Light passing through silicon raises the refractive index by $n_2I$, in proportion to its own intensity $I$ (the Kerr effect), and so gains extra phase. It also loses intensity, because silicon absorbs photons in pairs at the rate $\beta I^2$ per unit length. We calculated the resulting phase from the exact solution of this two-effect model for a waveguide of length $L=1$ cm, using rough typical coefficients at a wavelength of 1550 nm.

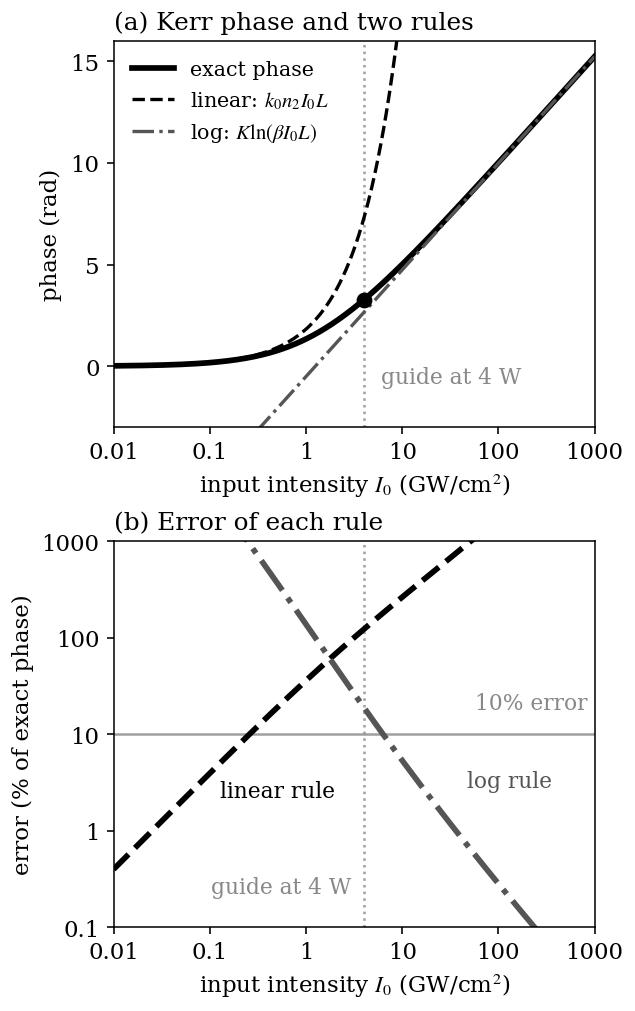

**Figure 1. Kerr phase in a silicon waveguide with two-photon absorption.** (a) Exact phase $K\ln(1+\beta I_0L)$ (solid) against input intensity $I_0$, with its weak-light (dashed) and strong-light (dash-dotted) approximations. Here $K=k_0n_2/\beta=2.28$ rad, $k_0$ is the vacuum wavenumber and $\beta=0.8$ cm/GW. (b) Size of each approximation's error, as a percentage of the exact phase. Dotted lines and the black dot mark a guide of effective area 0.10 µm² carrying 4 W. Linear loss, dispersion and free carriers are omitted; they matter already at 4 W, and the strong-light end shows the model's limit, not a real guide's total phase.

At the left of Fig. 1a the solid and dashed curves coincide: little light is absorbed, and phase is proportional to input. At the right, the solid curve becomes straight on the logarithmic intensity axis, so each tenfold increase in input adds nearly the same phase. Stronger light gains phase faster, but loses a given fraction of its intensity in a shorter distance. The two changes cancel, and every 1% of loss brings the same phase. The prefactor $K$ sets this exchange rate: dividing the solid curve's rise between 100 and 1000 GW/cm² by $\ln 10\approx2.30$ gives a little over 2 rad, consistent with the calculated $K$.

Figure 1b shows where one description gives way to the other. The error curves cross at about 60%. Since the linear rule lies above the exact phase and the logarithmic rule below it, their average is exact at this one intensity. Multiplying the intensity read at the crossing by $\beta L=0.8$ cm²/GW gives $x=\beta I_0L$, a number slightly above 1. The transmitted fraction is $1/(1+x)$, so the changeover comes when absorption removes somewhat more than half of the light.

The changeover is broad. Between the two places where the error curves meet the grey line, the input grows more than tenfold, and throughout that interval neither rule is accurate to 10%. The 4 W guide lies inside it, nearer the logarithmic end; its phase requires the full expression.